# Flux-flow instability of a superconducting film line near $T_c$

A perpendicular magnetic field $B$ threads a thin superconducting line with vortices, and a transport current drives them sideways. The drag per unit vortex length is $F_d=\eta(v)v$, where

$$\eta(v)=\frac{\eta_0}{1+v^2/v^{*2}},\qquad v^{*2}=\frac{D\sqrt{14\zeta(3)}}{\pi\tau_\varepsilon}\left(1-\frac{T}{T_c}\right)^{1/2}.$$

Here $D$ is the electron diffusion constant and $\tau_\varepsilon$ the energy relaxation time. The drag peaks at $\eta_0v^*/2$, and a current-biased line leaves the flux-flow branch at the electric field $E^*=Bv^*$. Two derivations of this Larkin–Ovchinnikov result follow.

## Shared model and conventions

SI units are used. The vortex moves along $x$ with speed $v$, and $r$ is the distance from its axis. We write $\theta=1-T/T_c$ and replace $T$ by $T_c$ in smooth prefactors. Quasiparticle energies $\varepsilon$ are positive, $n$ is the occupation, and $f=1-2n$. In equilibrium $f_0=\tanh(\varepsilon/2k_BT)$, which becomes $\varepsilon/2k_BT_c$ for $\varepsilon\ll k_BT_c$.

The model has these premises:

1. The metal is dirty and the spectrum is local: at each point the density of states relative to the normal metal is $N_1=\varepsilon/\sqrt{\varepsilon^2-\Delta^2}$ for $\varepsilon>\Delta(r)$, and zero otherwise.
2. The core is a cone: $\Delta=\Delta_0r/r_c$ for $r<r_c$ and $\Delta=\Delta_0$ outside. Its radius $r_c$ is a fixed multiple of the coherence length $\xi(v)$ that holds near the axis.
3. States with $\varepsilon>\Delta_0$ reach the large area between vortices, and their mean distribution stays at $f_0$. States with $\varepsilon<\Delta_0$ belong to the core and relax in the time $\tau_\varepsilon$.
4. Diffusion across the core is fast compared with both relaxation and vortex motion. The small position-dependent part of $f$ diffuses with constant $D$ over the whole plane and decays far away.

The far gap is the equilibrium one near $T_c$,

$$\Delta_0=\pi k_BT_c\sqrt{\frac{8\theta}{7\zeta(3)}}.$$

It is useful to define the excess

$$S(r,\varepsilon)=\mathrm{Re}\left[\sqrt{\varepsilon^2-\Delta^2}-\sqrt{\varepsilon^2-\Delta_0^2}\right].$$

For $\varepsilon<\Delta_0$ the second root has no real part, so $N_1=\partial S/\partial\varepsilon$. In that range $S$ vanishes at the radius $r_\varepsilon=r_c\varepsilon/\Delta_0$ and beyond.

## Route 1: kinetic equation and gap equation

**Step 1: the lag of the distribution.** A quasiparticle of fixed band energy changes its energy at the rate $\dot\varepsilon=\Delta\dot\Delta/\varepsilon$. Since $\Delta$ moves rigidly, $\partial_t\Delta=-v\,\partial_x\Delta$ and $N_1\dot\varepsilon=v\,\partial_xS$. The kinetic equation is

$$N_1\partial_tf+v\,(\partial_xS)\,\partial_\varepsilon f=D\nabla^2f-\frac{N_1(f-f_0)}{\tau_\varepsilon}.$$

Split $f=\bar f(\varepsilon)+f_1(\mathbf r,\varepsilon)$, where $f_1$ is of first order in $v$. By premise 4 the first-order balance is

$$D\nabla^2f_1=v\,(\partial_xS)\,\bar f',\qquad f_1=\bar f'\,v\,w(r)\cos\varphi .$$

The radial function that is regular on the axis and decays at infinity satisfies

$$w'+\frac wr=\frac SD,\qquad w=\frac1{Dr}\int_0^rS(r')\,r'\,dr'.$$

**Step 2: the mean distribution.** Integrate the kinetic equation over the plane at second order in $v$. In the moving pattern $\partial_tf_1=-v\,\partial_xf_1$. Integration by parts combines the two driving terms into one energy derivative:

$$\int\left[-vN_1\partial_xf_1+v(\partial_xS)\partial_\varepsilon f_1\right]d^2r=-\partial_\varepsilon\left(K\bar f'\right).$$

The coefficient follows from the angular average of $\partial_x(w\cos\varphi)$, which is $(w'+w/r)/2$:

$$K(\varepsilon)=v^2\int S\,\partial_x(w\cos\varphi)\,d^2r=\frac{v^2}{2D}\int S^2\,d^2r .$$

With $\rho(\varepsilon)=\int N_1d^2r$ and $\delta f=\bar f-f_0$, the balance for $\varepsilon<\Delta_0$ reads

$$\rho\,\delta f=\tau_\varepsilon\,\partial_\varepsilon(K\bar f').$$

For the cone,

$$K=\frac{\pi v^2r_c^2\varepsilon^4}{4D\Delta_0^2},\qquad\rho=\frac{2\pi r_c^2\varepsilon^2}{\Delta_0^2}.$$

To first order in $v^2\tau_\varepsilon/D$ we set $\bar f'=f_0'=1/2k_BT_c$ and obtain

$$\delta f=\frac{\tau_\varepsilon v^2}{4Dk_BT_c}\,\varepsilon,\qquad\varepsilon<\Delta_0 .$$

The core radius has cancelled. Because $\delta f>0$ means $\delta n<0$, the motion empties the core states: quasiparticles climb in energy and escape at $\Delta_0$.

**Step 3: the core shrinks.** The depletion adds a term to the gap equation. Together with the dirty-limit gradient term of Ginzburg–Landau theory, this gives for the complex order parameter $\psi$, with $|\psi|=\Delta$ and the vector potential dropped near the axis,

$$\frac{\pi\hbar D}{8k_BT_c}\nabla^2\psi+\left[\theta+\Phi-\frac{7\zeta(3)\Delta^2}{8\pi^2(k_BT_c)^2}\right]\psi=0,$$

$$\Phi=\int_\Delta^{\Delta_0}\frac{\delta f\,d\varepsilon}{\sqrt{\varepsilon^2-\Delta^2}}=\frac{\tau_\varepsilon v^2}{4Dk_BT_c}\sqrt{\Delta_0^2-\Delta^2}.$$

On the axis $\Delta=0$, so $\Phi_0=\tau_\varepsilon v^2\Delta_0/(4Dk_BT_c)$. The linear equation there has the length

$$\xi^2(v)=\frac{\pi\hbar D}{8k_BT_c(\theta+\Phi_0)}=\frac{\xi^2(0)}{1+\Phi_0/\theta}.$$

Define $v^*$ by $\Phi_0=\theta$. Inserting $\Delta_0$ gives

$$v^{*2}=\frac{4Dk_BT_c\theta}{\tau_\varepsilon\Delta_0}=\frac{D\sqrt{14\zeta(3)}}{\pi\tau_\varepsilon}\,\theta^{1/2}.$$

Since $\Phi_0\propto v^2$, we have $\xi^2(v)=\xi^2(0)/(1+v^2/v^{*2})$.

**Step 4: drag from absorbed power.** Let $N_0$ be the normal density of states per spin. The quasiparticle energy per volume is $4N_0\int\varepsilon N_1n\,d\varepsilon$. The drive changes $\int N_1f\,d^2r$ at the rate $\partial_\varepsilon(K\bar f')$, and $n=(1-f)/2$, so the power absorbed per unit vortex length is

$$\eta v^2=-2N_0\int_0^\infty\varepsilon\,\partial_\varepsilon(Kf_0')\,d\varepsilon=2N_0\int_0^\infty Kf_0'\,d\varepsilon .$$

The integral includes energies above $\Delta_0$, for which $K$ has the same form in terms of $S$. At every energy, rescaling $r$ by $r_c$ shows that $K\propto v^2r_c^2$. Therefore $\eta\propto r_c^2\propto\xi^2(v)$, which gives

$$\eta(v)=\frac{\eta_0}{1+v^2/v^{*2}}.$$

**Step 5: the peak.** Differentiation yields

$$\frac{dF_d}{dv}=\eta_0\,\frac{1-v^2/v^{*2}}{(1+v^2/v^{*2})^2}.$$

The drag rises up to $v=v^*$, reaches $\eta_0v^*/2$, and then falls. A current density $J$ exerts the force $J\Phi_s$ per unit length, where $\Phi_s=h/2e$ is the flux quantum. Without pinning, steady motion requires $J\Phi_s=F_d$. The electric field is $E=Bv$, so the branch ends at $E^*=Bv^*$ and

$$J^*=\frac{\eta_0v^*}{2\Phi_s}.$$

## Route 2: random walk in energy and Cooper instability

This route follows a single quasiparticle and tests the core for pairing. It uses neither the radial solution nor the nonlinear gap equation.

**Step 1: energy diffusion from a correlation function.** A quasiparticle wanders through the core while the moving gap changes its energy at the rate $\dot\varepsilon$. Let $a(\mathbf r)$ be the mean energy that it will gain from the point $\mathbf r$ onward. At given energy the walk has the generator $(D/N_1)\nabla^2$, so

$$D\nabla^2a=-N_1\dot\varepsilon=-v\,\partial_xS .$$

The time integral of the correlation of $\dot\varepsilon$, weighted with the number of states, is $K=\int N_1\dot\varepsilon\,a\,d^2r$. In Fourier space,

$$K=\int\frac{d^2q}{(2\pi)^2}\,\frac{v^2q_x^2}{Dq^2}\,|S_q|^2 .$$

For the cone and $\varepsilon<\Delta_0$, the transform with $z=qr_\varepsilon$ is

$$S_q=2\pi\varepsilon r_\varepsilon^2\,\frac{\sin z-z\cos z}{z^3}.$$

Rotational symmetry replaces $q_x^2/q^2$ by $1/2$. The remaining integral is

$$\int_0^\infty\frac{(\sin z-z\cos z)^2}{z^5}\,dz=\frac14,\qquad\text{so}\qquad K=\frac{\pi v^2\varepsilon^2r_\varepsilon^2}{4D}.$$

**Step 2: the depleted distribution.** The walk conserves the number of states, so a constant $f$ is stationary under the drive. Its Fokker–Planck equation with relaxation is

$$\rho\,\partial_tf=\partial_\varepsilon(K\partial_\varepsilon f)-\frac{\rho(f-f_0)}{\tau_\varepsilon}.$$

Direct counting of states gives

$$\rho=\int_0^{r_\varepsilon}\frac{2\pi r\,\varepsilon\,dr}{\sqrt{\varepsilon^2-\Delta_0^2r^2/r_c^2}}=2\pi r_\varepsilon^2 .$$

Since $r_\varepsilon\propto\varepsilon$, $K$ grows as $\varepsilon^4$ and $\partial_\varepsilon K=(4/\varepsilon)K$. The steady state to first order in the drive is

$$\frac{\delta f}{f_0}=\frac{4\tau_\varepsilon K}{\rho\,\varepsilon^2}=\frac{v^2\tau_\varepsilon}{2D},\qquad\varepsilon<\Delta_0 .$$

**Step 3: Cooper instability on the axis.** At the axis the metal has no gap. A static pair field with wave number $q$ is self-sustaining when its pairing kernel, evaluated with the actual $f$, equals the inverse coupling. In a dirty metal the kernel is

$$\int_0^{\varepsilon_c}f(\varepsilon)\,\frac{\varepsilon}{\varepsilon^2+(\hbar Dq^2/2)^2}\,d\varepsilon ,$$

where $\varepsilon_c$ is the pairing cutoff. Subtracting the condition at $T_c$ with $q=0$ and $f=f_0$ removes the coupling and the cutoff:

$$\ln\frac{T_c}{T}+\Phi_0=\psi_0\left(\frac12+\frac{\hbar Dq^2}{4\pi k_BT}\right)-\psi_0\left(\frac12\right).$$

Here $\psi_0$ is the digamma function. For $\hbar Dq^2\ll\Delta_0$ the depletion term is

$$\Phi_0=\int_0^{\Delta_0}\frac{\delta f}{\varepsilon}\,d\varepsilon=\frac{v^2\tau_\varepsilon}{2D}\,\frac{\Delta_0}{2k_BT_c}.$$

Expanding both sides near $T_c$ gives $\theta+\Phi_0=\pi\hbar Dq^2/(8k_BT_c)$. The core length is $\xi(v)=1/q$, hence

$$\frac{\xi^2(0)}{\xi^2(v)}=1+\frac{\Phi_0}{\theta}=1+\frac{v^2\tau_\varepsilon}{D}\,\frac{\pi}{\sqrt{14\zeta(3)\,\theta}}.$$

The last term is $v^2/v^{*2}$ with the stated $v^*$.

**Step 4: drag from the force on the vortex.** Quasiparticles found at $\mathbf r$ have gained the mean energy $a(\mathbf r)$ on their way there, because the unperturbed walk is reversible. Their occupation is therefore shifted by $n_1=-n_0'a$, where $n_0=(1-f_0)/2$. The force on the vortex is minus the derivative of their energy with respect to its position. Multiplied by the velocity, it gives

$$F_xv=-4N_0\int_0^\infty d\varepsilon\int N_1\dot\varepsilon\,n_1\,d^2r=-2N_0\int_0^\infty f_0'K\,d\varepsilon .$$

The negative sign identifies a drag with $\eta v^2=2N_0\int f_0'K\,d\varepsilon$. The Fourier formula for $K$ holds at all energies and scales as $v^2r_c^2$. With $r_c\propto\xi(v)$, this again gives $\eta=\eta_0/(1+v^2/v^{*2})$.

**Step 5: the peak from an inequality.** Let $y=v/v^*$. Then

$$F_d=\frac{\eta_0v^*}{y+1/y},\qquad y+\frac1y=2+\left(\sqrt y-\frac1{\sqrt y}\right)^2\ge2 .$$

Thus $F_d\le\eta_0v^*/2$, with equality at $y=1$. Give the vortex a positive mass $\mu$ per length, so that $\mu\dot v=J\Phi_s-F_d$. If $J\Phi_s>\eta_0v^*/2$, the acceleration stays positive and no steady state exists. The steady branch entered from zero current ends at $v=v^*$, where the field is $E^*=Bv^*$. Beyond that point the model's velocity and voltage run away, which is the jump under current bias.

## What each route assumes

Both routes use all premises of the shared model, a lattice held at temperature $T$, one relaxation time, no pinning, and first order in $v^2\tau_\varepsilon/D$. At $v=v^*$ this parameter is proportional to $\theta^{1/2}$, so it vanishes as $T\to T_c$.

| Step | Route 1 | Route 2 |
|---|---|---|
| Energy transport | Kinetic equation expanded in $v$ | Reversible walk with a Fokker–Planck equation |
| Core length | Ginzburg–Landau equation with a depletion term | Linear pairing kernel on the axis, $\hbar Dq^2\ll\Delta_0$ |
| Drag | Energy balance of a steadily moving core | Linear response of the force |
| End of branch | Maximum of a differentiable force | Bound on the force and positive vortex mass |

The numerical coefficient of $v^{*2}$ depends on the whole-plane diffusion in premise 4. Suppose instead that core quasiparticles are reflected at $r_\varepsilon$, so that $w'(r_\varepsilon)=0$. The radial solution then gains the term $\varepsilon r/3D$, and $K$ for $\varepsilon<\Delta_0$ is multiplied by $17/9$. The depletion grows by the same factor, and $v^{*2}$ is multiplied by $9/17$. The velocity law and the relation $E^*=Bv^*$ keep their form.

## Worked example: a model wiring line

Take a model superconducting metal line with assumed values $T_c=$ 4 K, $D=$ 5 cm²/s, $\tau_\varepsilon=$ 1 ns and $\eta_0=$ 10⁻⁸ kg/(m s). The line is 100 µm long and operates at 3.92 K in a field of 1 mT. All results below belong to this model.

| Quantity | Value |
|---|---|
| Critical velocity $v^*$ | 304 m/s |
| Critical field $E^*=Bv^*$ | 0.304 V/m |
| Voltage along the line at the jump | 30.4 µV |
| Critical current density $J^*$ | 7.35 × 10⁴ A/cm² |

The ratios that the premises require to be small are as follows.

| Ratio | Value |
|---|---|
| $\Delta_0/k_BT_c$ | 0.433 |
| $v^{*2}\tau_\varepsilon/D$ | 0.185 |
| $\xi^2(0)/(D\tau_\varepsilon)$ | 0.0375 |
| $\hbar D/(\xi^2(0)\Delta_0)$ | 0.118 |
| $B\xi^2(0)/\Phi_s$ | 0.00907 |

**Approaching the jump.** For $j=J/J^*<1$, force balance reads $j=2y/(1+y^2)$ with $y=E/E^*$. The branch that starts at zero current is

$$y=\frac{1-\sqrt{1-j^2}}{j}.$$

At $j=$ 0.8 this gives $E=$ 0.152 V/m. A constant viscosity $\eta_0$ would give $y=j/2$, so the shrinking core raises the voltage by a factor of 1.25.

**Extracting the relaxation time.** Solving $E^*=Bv^*$ for $\tau_\varepsilon$ yields

$$\tau_\varepsilon=\frac{D\sqrt{14\zeta(3)\,\theta}}{\pi}\,\frac{B^2}{E^{*2}}.$$

If a second model line with the same $D$, $T_c$, $T$ and $B$ jumps at 0.25 V/m, its relaxation time is 1.48 ns.

How does the relaxation time set the point at which the line jumps? The plot shows the current density $J=F_d/\Phi_s$ that balances the drag at each field $E=Bv$, for $\tau_\varepsilon=$ 0.5, 1 and 2 ns, with $D$, $T_c$, $\eta_0$, $T=$ 3.92 K and $B=$ 1 mT held fixed. The curves start with the same slope, but a shorter relaxation time moves the peak, where the current-biased branch ends, to a higher field and a higher current density.

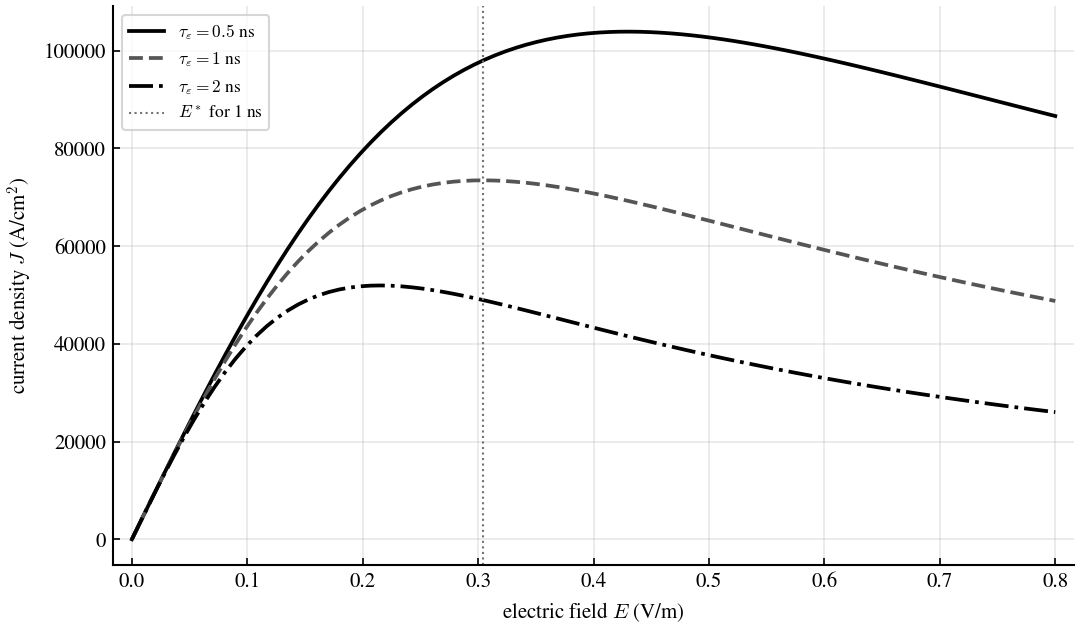

